\section*{Void growth at a via: comments on two transport paths}

The lines under comment are the growth law for a void at the upstream end of a metal line,
\begin{equation}
\frac{dV}{dt}=A_{\mathrm{out}}v_{\mathrm{out}}-A_{\mathrm{in}}v_{\mathrm{in}},
\label{growth}
\end{equation}
and the time in which the void reaches the critical length $L_v$ behind a fully blocking liner,
\begin{equation}
t_{\mathrm{b}}=\frac{L_v}{v_{\mathrm{out}}}\propto\frac{L_v h}{j_{\mathrm{out}}}.
\label{blocked}
\end{equation}
A Co via of circular section, diameter $d$ and area $A_{\mathrm{in}}=\pi d^2/4$ feeds a Cu line of width $w$, height $h$ and area $A_{\mathrm{out}}=wh$. Electrons flow from the via into the line. Velocities and forces are positive along the electron flow, $j$ is the magnitude of the current density, and $e>0$.

\paragraph{Beside ``$dV/dt$'': which volume is balanced?}
Place one fixed plane across the via and another across the line, downstream of the void. The channel between them has the constant volume $V_0=M+V$, where $M$ is the volume of metal and $V$ that of the void. The premises are:
\begin{itemize}
\item no atoms pass through the side walls;
\item Co alone crosses the via plane, and Cu alone crosses the line plane;
\item the metal is dense at both planes, so the atomic concentrations there are $C_{\mathrm{in}}=1/\Omega_{\mathrm{in}}$ and $C_{\mathrm{out}}=1/\Omega_{\mathrm{out}}$;
\item each atom keeps its atomic volume $\Omega$ between the planes, also where Co and Cu meet.
\end{itemize}
Counting the atoms that cross the planes gives
\begin{equation}
\frac{dM}{dt}=\Omega_{\mathrm{in}}C_{\mathrm{in}}A_{\mathrm{in}}v_{\mathrm{in}}
-\Omega_{\mathrm{out}}C_{\mathrm{out}}A_{\mathrm{out}}v_{\mathrm{out}}
=A_{\mathrm{in}}v_{\mathrm{in}}-A_{\mathrm{out}}v_{\mathrm{out}}.
\end{equation}
Since $dV/dt=-dM/dt$, this is Eq.~(\ref{growth}). The two atomic volumes cancel separately, so the law does not require them to be equal.

\paragraph{Beside ``$v$'': velocity of which atoms?}
The balance contains the flux through a whole section. Hence $v$ is the average of the local drift velocity $u$ over that section:
\begin{equation}
v=\frac{1}{A}\int_A u\,dA .
\end{equation}
Let atoms move in interface layers alone. In the line the layer lies under the cap, with thickness $\delta_{\mathrm{out}}$ counted as part of $h$. In the via it lies along the side wall, with thickness $\delta_{\mathrm{in}}$ counted as part of the radius. With uniform $u$ inside each layer, $v=gu$, where $g$ is the share of the section that the layer occupies:
\begin{equation}
g_{\mathrm{out}}=\frac{w\,\delta_{\mathrm{out}}}{wh}=\frac{\delta_{\mathrm{out}}}{h},
\label{gout}
\end{equation}
\begin{equation}
g_{\mathrm{in}}=\frac{4}{\pi d^2}\int_{d/2-\delta_{\mathrm{in}}}^{d/2}2\pi r\,dr
=\frac{4\delta_{\mathrm{in}}}{d}\left(1-\frac{\delta_{\mathrm{in}}}{d}\right).
\label{gin}
\end{equation}
The factor $h$ in Eq.~(\ref{blocked}) comes from this average: a cap layer of fixed thickness has to carry away metal from the full height.

\paragraph{Beside ``drift'': from hops to a velocity.}
Consider hops of length $a$ along the layer, with rate $\Gamma$ in each direction when no force acts. Independent hops give a mean square displacement $2\Gamma a^2t$. Equating it to $2Dt$ gives $D=\Gamma a^2$. A force $f$ lowers the forward barrier by $fa/2$ and raises the backward barrier by the same amount, if the saddle point lies midway. With $y=fa/(2kT)$,
\begin{equation}
u=a\Gamma\left(e^{y}-e^{-y}\right)=\frac{2D}{a}\sinh y .
\end{equation}
For $y\ll1$, $\sinh y=y+y^3/6+\dots$, and the first term yields
\begin{equation}
u=\frac{Df}{kT}.
\label{einstein}
\end{equation}
The force is $f=Ze\rho j$. Here $Z>0$ is the magnitude of the effective charge number for a net force along the electron flow, and $\rho$ is the resistivity of the section, so that $\rho j$ is the electric field. That field is taken as uniform over the section and therefore acts in the interface layer too. Two further premises enter: the lattice is at rest at both planes, and no stress gradient adds to $f$ there. With these,
\begin{equation}
v=\frac{gDZe\rho j}{kT}
\label{drift}
\end{equation}
on each side, with that side's own parameters.

\paragraph{Beside the minus sign: what is the mismatch?}
The via and the line carry the same steady current
\begin{equation}
I=j_{\mathrm{in}}A_{\mathrm{in}}=j_{\mathrm{out}}A_{\mathrm{out}},
\label{current}
\end{equation}
provided that a conducting liner bridges the void and keeps $I$ constant. Let $T$ be the same on both sides. Inserting Eqs.~(\ref{drift}) and (\ref{current}) into Eq.~(\ref{growth}) gives
\begin{equation}
\frac{dV}{dt}=\frac{eI}{kT}\left(K_{\mathrm{out}}-K_{\mathrm{in}}\right),
\qquad K=gDZ\rho .
\label{mismatch}
\end{equation}
The areas have dropped out as explicit factors. A narrow via has a higher current density, but its smaller area compensates for this exactly. The size of a section enters through $g$. The void grows for $K_{\mathrm{out}}>K_{\mathrm{in}}$, keeps its volume for equal $K$, and shrinks for $K_{\mathrm{out}}<K_{\mathrm{in}}$.

\paragraph{Beside ``critical length'': from volume to time.}
Start the clock at $V=0$, and let both drift velocities stay constant. Let the final void span the line between two flat faces normal to it, a distance $L_v$ apart, so that its volume is $A_{\mathrm{out}}L_v$. Define the transmitted fraction
\begin{equation}
q=\frac{A_{\mathrm{in}}v_{\mathrm{in}}}{A_{\mathrm{out}}v_{\mathrm{out}}}
=\frac{K_{\mathrm{in}}}{K_{\mathrm{out}}}.
\label{fraction}
\end{equation}
Integrating Eq.~(\ref{growth}) gives $A_{\mathrm{out}}L_v=A_{\mathrm{out}}v_{\mathrm{out}}(1-q)\,t$, hence
\begin{equation}
t=\frac{L_v}{v_{\mathrm{out}}(1-q)},\qquad 0\le q<1 .
\label{time}
\end{equation}
A fully blocking liner has $v_{\mathrm{in}}=0$, thus $q=0$, and Eq.~(\ref{time}) becomes the equality in Eq.~(\ref{blocked}). The shapes that the void passes through on the way do not enter, since the rate depends on the fluxes at the two planes. The final shape does enter. A void of length $L_v$ that occupies a fraction $s$ of the section has the volume $sA_{\mathrm{out}}L_v$ and needs the time $st$.

\paragraph{Beside ``$\propto L_v h/j$'': what is held fixed?}
For the blocking liner, Eqs.~(\ref{gout}) and (\ref{drift}) give
\begin{equation}
t_{\mathrm{b}}=\frac{kT\,L_v h}{\delta_{\mathrm{out}}D_{\mathrm{out}}Z_{\mathrm{out}}e\rho_{\mathrm{out}}\,j_{\mathrm{out}}}.
\label{blockedfull}
\end{equation}
The proportionality therefore holds at fixed $T$, $\delta_{\mathrm{out}}$, $D_{\mathrm{out}}$, $Z_{\mathrm{out}}$ and $\rho_{\mathrm{out}}$. If the current is prescribed in place of its density, $j_{\mathrm{out}}=I/(wh)$ turns it into $t_{\mathrm{b}}\propto L_v w h^2/I$.

A transmitting via keeps the factor $1/j_{\mathrm{out}}$, because $q$ does not contain the current. It changes the dependence on height. By Eqs.~(\ref{gout}) and (\ref{fraction}), $q$ is proportional to $h$ when the via and the other line parameters are fixed. Differentiating Eq.~(\ref{time}) at fixed $j_{\mathrm{out}}$ then gives
\begin{equation}
\frac{\partial\ln t}{\partial\ln h}=1+\frac{q}{1-q}=\frac{1}{1-q}.
\label{height}
\end{equation}
The linear law in $h$ thus belongs to the blocking case $q=0$.

\paragraph{Beside the result: a Co via feeding a Cu line at 300\,$^\circ$C.}
The temperature is $T=$ 573.15 K. The given dimensions are $w=$ 40 nm, $h=$ 80 nm, $d=$ 40 nm and $L_v=$ 80 nm. The given current density in the line is $j_{\mathrm{out}}=$ 2 × 10⁶ A/cm$^2$. The transport parameters in the table are assumed, so the resulting times are those of the model.

\begin{center}
\begin{tabular}{lcc}
\hline
Assumed parameter & Co via & Cu line\\
\hline
$\delta$ (nm) & 0.5 & 0.5\\
$D$ (nm$^2$/s) & 20 & 2000\\
$Z$ & 1 & 1\\
$\rho$ (n$\Omega$\,m) & 150 & 50\\
\hline
\end{tabular}
\end{center}

An assumed hop length of 0.25 nm gives $y=$ 2.53 × 10⁻⁶ in the line and $y=$ 1.93 × 10⁻⁵ in the via. Both satisfy $y\ll1$, as Eq.~(\ref{einstein}) requires.

The layer shares are $g_{\mathrm{out}}=$ 0.00625 and $g_{\mathrm{in}}=$ 0.0494. By Eq.~(\ref{current}) the via carries $j_{\mathrm{in}}=$ 5.09 × 10⁶ A/cm$^2$. Equation~(\ref{drift}) then gives the average velocities $v_{\mathrm{out}}=$ 0.911 nm/h and $v_{\mathrm{in}}=$ 0.550 nm/h. The line removes 2920 nm$^3$ of metal per hour, and the via supplies 691 nm$^3$ per hour. The transmitted fraction is $q=$ 0.237, so the void grows.

With the via path open, Eq.~(\ref{time}) yields
\begin{equation}
t=\frac{L_v}{v_{\mathrm{out}}(1-q)}
\end{equation}
with the value 115 h. If a liner blocks the via completely and all line parameters stay the same, the time is $t_{\mathrm{b}}=$ 87.8 h. The supply through the via lengthens the time to the critical void by the factor $1/(1-q)=$ 1.31.

Equation~(\ref{height}), the dependence on height at fixed $j_{\mathrm{out}}$, is illustrated by plotting $t$ and $t_{\mathrm{b}}$ against $h$ for $j_{\mathrm{out}}=$ 2 × 10⁶ A/cm$^2$, $L_v=$ 80 nm and $d=$ 40 nm, with $T$, $w$ and the transport parameters of the table also held fixed. The blocked via gives a straight line, whereas with the via path open the time rises ever more steeply with $h$ and pulls away from that line.

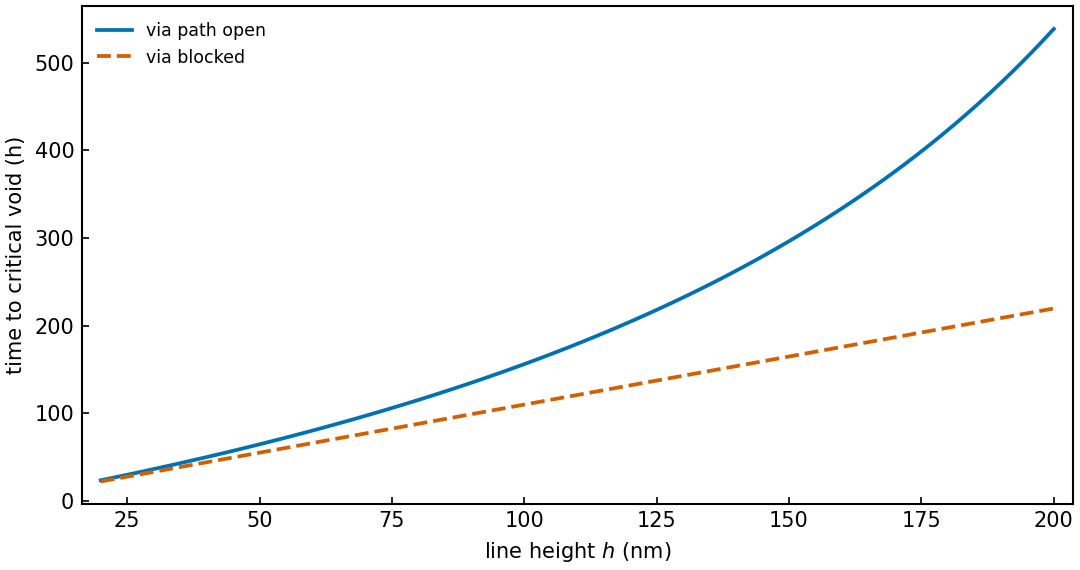

